# Valley-repopulation spin relaxation of donors: the angular law

Acoustic strain shifts weight between the valleys of a donor electron in silicon, and each valley carries its own anisotropic $g$-tensor. The donor $g$-tensor therefore follows the strain, and a phonon can flip the spin. For a field along the unit vector $\mathbf n=(n_x,n_y,n_z)$, with components along the cubic axes, the rate is

$$\frac1{T_1}\propto f(\mathbf n),\qquad f(\mathbf n)=n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2 .$$

It vanishes for a field along a cube axis and is largest along the $\langle111\rangle$ directions. This page derives the law and its prefactor.

## Premises and conventions

1. The six valleys lie on the cubic axes, two on each axis. The donor ground multiplet is built from one orbital per valley. It splits into a singlet $A_1$ with equal amplitudes $1/\sqrt6$, a doublet $E$ and a triplet $T_2$. Energies are counted from $A_1$, and $E$ lies at $\Delta>0$.
2. A strain $e_{ij}$ shifts both valleys on axis $i$ by $\Xi_d\,\mathrm{Tr}\,e+\Xi_u e_{ii}$. It is uniform over the donor and small enough for first-order perturbation theory.
3. The Zeeman operator is diagonal in the valleys. A valley on axis $i$ has $g_\parallel$ along $i$ and $g_\perp$ along the other two axes. Strain leaves these two values unchanged. We write $\eta=g_\parallel-g_\perp$.
4. The spin operator is $\mathbf S=\boldsymbol\sigma/2$, and the hyperfine coupling to the donor nucleus is left out.
5. Relaxation is a one-phonon process treated by Fermi's golden rule. The phonons are in thermal equilibrium at temperature $T$, and the Zeeman energy satisfies $\hbar\omega_0\ll\Delta$. Terms of higher order in $\hbar\omega_0/\Delta$ are dropped, so the orbital state follows the strain.

## Step 1: strain changes the valley weights

Let $V_i$ be the shift of the valleys on axis $i$, and $\bar V=(V_x+V_y+V_z)/3$. Acting on $A_1$, the strain operator gives the amplitude $V_i/\sqrt6$ on both valleys of axis $i$. Subtract the part $\bar V/\sqrt6$ that is proportional to $A_1$. The remainder,

$$\frac{V_i-\bar V}{\sqrt6},$$

is equal on opposite valleys and sums to zero over the axes. These two properties define the doublet $E$. The states of $T_2$ have opposite amplitudes on opposite valleys, so they are not admixed.

All of the remainder thus has the energy denominator $-\Delta$. The first-order amplitude on each valley of axis $i$ is

$$c_i=\frac1{\sqrt6}\left(1-\frac{V_i-\bar V}{\Delta}\right).$$

The weight of axis $i$ is $w_i=2c_i^2$. To first order,

$$w_i=\frac13-\frac{2\,\Xi_u}{3\Delta}\left(e_{ii}-\tfrac13\mathrm{Tr}\,e\right).$$

The term in $\Xi_d$ has dropped out because it shifts all valleys equally.

## Step 2: the weights change the g-tensor

The donor $g$-tensor is the weighted sum of the valley tensors. It is diagonal in the cubic axes:

$$g_{ii}=g_\perp+\eta\,w_i .$$

Without strain every $w_i$ equals $1/3$, so the tensor is isotropic with

$$g_0=\frac{g_\parallel+2g_\perp}{3}.$$

The static spin states are therefore quantised along $\mathbf n$, and their splitting $\hbar\omega_0=g_0\mu_BB$ does not depend on the field direction. Strain adds $\delta g_i=\eta\,(w_i-1/3)$. The common trace term cancels in the differences:

$$\delta g_i-\delta g_j=-\frac{2\,\Xi_u\eta}{3\Delta}\,(e_{ii}-e_{jj}).$$

## Step 3: the part that flips the spin

The spin perturbation is

$$H'=\frac{\mu_BB}{2}\,\mathbf v\cdot\boldsymbol\sigma,\qquad v_i=\delta g_i\,n_i .$$

The component of $\mathbf v$ along $\mathbf n$ changes the splitting and flips nothing. The perpendicular component connects the two spin states, and the squared matrix element of $\mathbf v\cdot\boldsymbol\sigma$ between them is

$$|\mathbf v_\perp|^2=|\mathbf v|^2-(\mathbf n\cdot\mathbf v)^2=\sum_i n_i^2\,\delta g_i^2-\Big(\sum_i n_i^2\,\delta g_i\Big)^2 .$$

This is the variance of $\delta g_i$ with the probabilities $n_i^2$, which sum to 1. Multiply the first sum by $\sum_j n_j^2=1$ and collect the terms in pairs:

$$|\mathbf v_\perp|^2=\sum_{i<j}n_i^2n_j^2\,(\delta g_i-\delta g_j)^2 .$$

For a field along a cube axis every product $n_i^2n_j^2$ is zero. A diagonal $g$-tensor then leaves the effective field parallel to $\mathbf B$, whatever the strain.

## Step 4: the phonon sum gives the angular law

The golden rule sums $|\mathbf v_\perp|^2$ over the phonon modes of frequency $\omega_0$. By Steps 2 and 3, the sum contains three strain factors, namely the mode sums of $(e_{xx}-e_{yy})^2$, $(e_{yy}-e_{zz})^2$ and $(e_{zz}-e_{xx})^2$.

A threefold rotation about $[111]$ permutes the axes cyclically and maps the phonon spectrum of a cubic crystal onto itself. The three mode sums are therefore equal. Their common value does not depend on $\mathbf n$, since $\omega_0$ does not. It can be taken out of the sum over pairs, which leaves $f(\mathbf n)$. This proves the angular law without assuming isotropic sound speeds.

To find the extremes, square $\sum_i n_i^2=1$:

$$f(\mathbf n)=\frac12\Big(1-\sum_i n_i^4\Big).$$

The Cauchy–Schwarz inequality gives $\sum_i n_i^4\ge1/3$, with equality when all $n_i^2$ are equal. Hence $f\le1/3$, and the maximum lies along $\langle111\rangle$. Since $f$ is a sum of non-negative products, it vanishes when two components of $\mathbf n$ vanish, and in no other case.

| Field direction | $f$ | Rate relative to $[111]$ |
|---|---|---|
| $[100]$ | 0 | 0 |
| $[110]$ | 1/4 | 3/4 |
| $[111]$ | 1/3 | 1 |

For a field in the $(1\bar10)$ plane at angle $\theta$ from $[001]$, insert $n_x=n_y=\sin\theta/\sqrt2$ and $n_z=\cos\theta$:

$$f=\tfrac14\sin^2\theta\,(1+3\cos^2\theta).$$

Step 4 gives the angular law, plotted here as $f$ against $\theta$ for a field turned in the $(1\bar10)$ plane from $[001]$ to $[110]$. The curve rises from zero along $[001]$ to its maximum along $[111]$, at $\theta$ = 54.7°, and then falls to 1/4 along $[110]$.

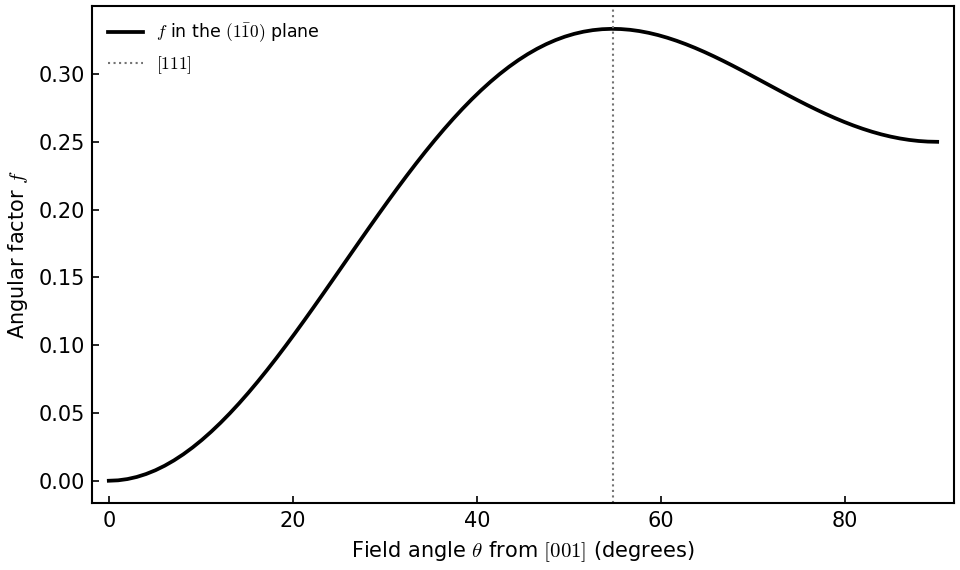

## Step 5: the prefactor in an isotropic medium

For the absolute rate we add one premise: the phonons are those of an isotropic elastic medium with density $\rho$ and sound speeds $c_l$ (longitudinal) and $c_t$ (transverse).

A mode with wavevector $\mathbf q=q\hat{\mathbf q}$ and real unit polarisation $\boldsymbol\epsilon$ in a volume $\mathcal V$ has, for the emission or absorption of one phonon, the squared strain amplitude

$$|e_{ii}-e_{jj}|^2=\frac{\hbar q^2}{2\rho\mathcal V\omega}\,(\hat q_i\epsilon_i-\hat q_j\epsilon_j)^2$$

times $N+1$ for emission or $N$ for absorption. Here $N=1/(e^{\hbar\omega_0/k_BT}-1)$.

**Angular averages.** We need $\langle\hat q_i^4\rangle=1/5$ and $\langle\hat q_i^2\hat q_j^2\rangle=1/15$ for $i\ne j$. Longitudinal modes have $\boldsymbol\epsilon=\hat{\mathbf q}$, so

$$A_l=\langle(\hat q_i^2-\hat q_j^2)^2\rangle=\frac25-\frac2{15}=\frac4{15}.$$

For the two transverse modes together, the sum over polarisations is the squared length of the vector with components $\hat q_i$ and $-\hat q_j$, minus its squared projection on $\hat{\mathbf q}$:

$$A_t=\langle\hat q_i^2+\hat q_j^2-(\hat q_i^2-\hat q_j^2)^2\rangle=\frac23-\frac4{15}=\frac25 .$$

**Golden rule.** Replace the sum over $\mathbf q$ by $\mathcal V/(2\pi^2)\int q^2\,dq$ times the angular average. The delta function $\delta(\hbar cq-\hbar\omega_0)$ sets $q=\omega_0/c$ and contributes $1/(\hbar c)$. For each branch the phonon factors combine to

$$\frac{2\pi}{\hbar}\cdot\frac{1}{2\pi^2}\cdot\frac{q^2}{\hbar c}\cdot\frac{\hbar q^2}{2\rho\,\omega_0}=\frac{\omega_0^3}{2\pi\rho\hbar c^5}.$$

The spin factor is

$$\left(\frac{\mu_BB}{2}\right)^2\left(\frac{2\,\Xi_u\eta}{3\Delta}\right)^2f(\mathbf n)=(\mu_BB)^2\left(\frac{\Xi_u\eta}{3\Delta}\right)^2f(\mathbf n).$$

**Both directions.** In a two-level system the population difference returns to equilibrium at the sum of the downward and upward rates. This gives the factor $(N+1)+N=\coth(\hbar\omega_0/2k_BT)$. With $\mu_BB=\hbar\omega_0/g_0$ the result is

$$\boxed{\frac1{T_1}=\frac{\hbar\omega_0^5}{2\pi\rho}\left(\frac{\Xi_u\eta}{3\Delta g_0}\right)^2\left(\frac{4}{15c_l^5}+\frac{2}{5c_t^5}\right)f(\mathbf n)\coth\frac{\hbar\omega_0}{2k_BT}}$$

For $k_BT\ll\hbar\omega_0$ the hyperbolic cotangent tends to 1 and the rate grows as $B^5$. For $k_BT\gg\hbar\omega_0$ it tends to $2k_BT/\hbar\omega_0$ and the rate grows as $B^4T$.

## Numerical illustration: arsenic donor, field along [111]

Take a model of an arsenic donor in silicon with $B$ = 2 T along $[111]$ and $T$ = 1 K. The donor parameters are assumed: $\Delta$ = 20 meV, $\Xi_u$ = 9 eV, $g_0$ = 2 and $\eta$ = 0.001. The density is also assumed, $\rho$ = 2300 kg/m³.

The stiffnesses are compiled values for silicon (Oses 2018): $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. We define the isotropic medium by averaging the cubic Christoffel matrix over $\hat{\mathbf q}$. Its longitudinal element is

$$C_{11}\sum_i\hat q_i^4+(2C_{12}+4C_{44})\sum_{i<j}\hat q_i^2\hat q_j^2,$$

and its trace is $C_{11}+2C_{44}$. The averages of the two sums are $3/5$ and $1/5$. Half of the trace left after subtracting the longitudinal part belongs to each transverse mode:

$$\rho c_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}5,\qquad \rho c_t^2=\frac{C_{11}-C_{12}+3C_{44}}5 .$$

The evaluation then runs as follows.

| Quantity | Value |
|---|---|
| $c_l$ | 9050 m/s |
| $c_t$ | 5440 m/s |
| $\omega_0/2\pi$ | 5.60 × 10¹⁰ s⁻¹ |
| $\hbar\omega_0/\Delta$ | 0.0116 |
| transverse wavelength $2\pi c_t/\omega_0$ | 97.2 nm |
| $\coth(\hbar\omega_0/2k_BT)$ | 1.15 |
| $f(\mathbf n)$ | 1/3 |
| $1/T_1$ | 0.00747 s⁻¹ |

The Zeeman energy is less than one fiftieth of $\Delta$, and the transverse wavelength is more than ten times an assumed donor radius of 2 nm. These values are consistent with premises 5 and 2.

The valley-repopulation relaxation time of this model donor is **$T_1$ = 134 s**. Turning the same field to $[110]$ lengthens it by the factor 4/3, to 179 s. Along $[100]$ this mechanism gives no relaxation within the stated premises.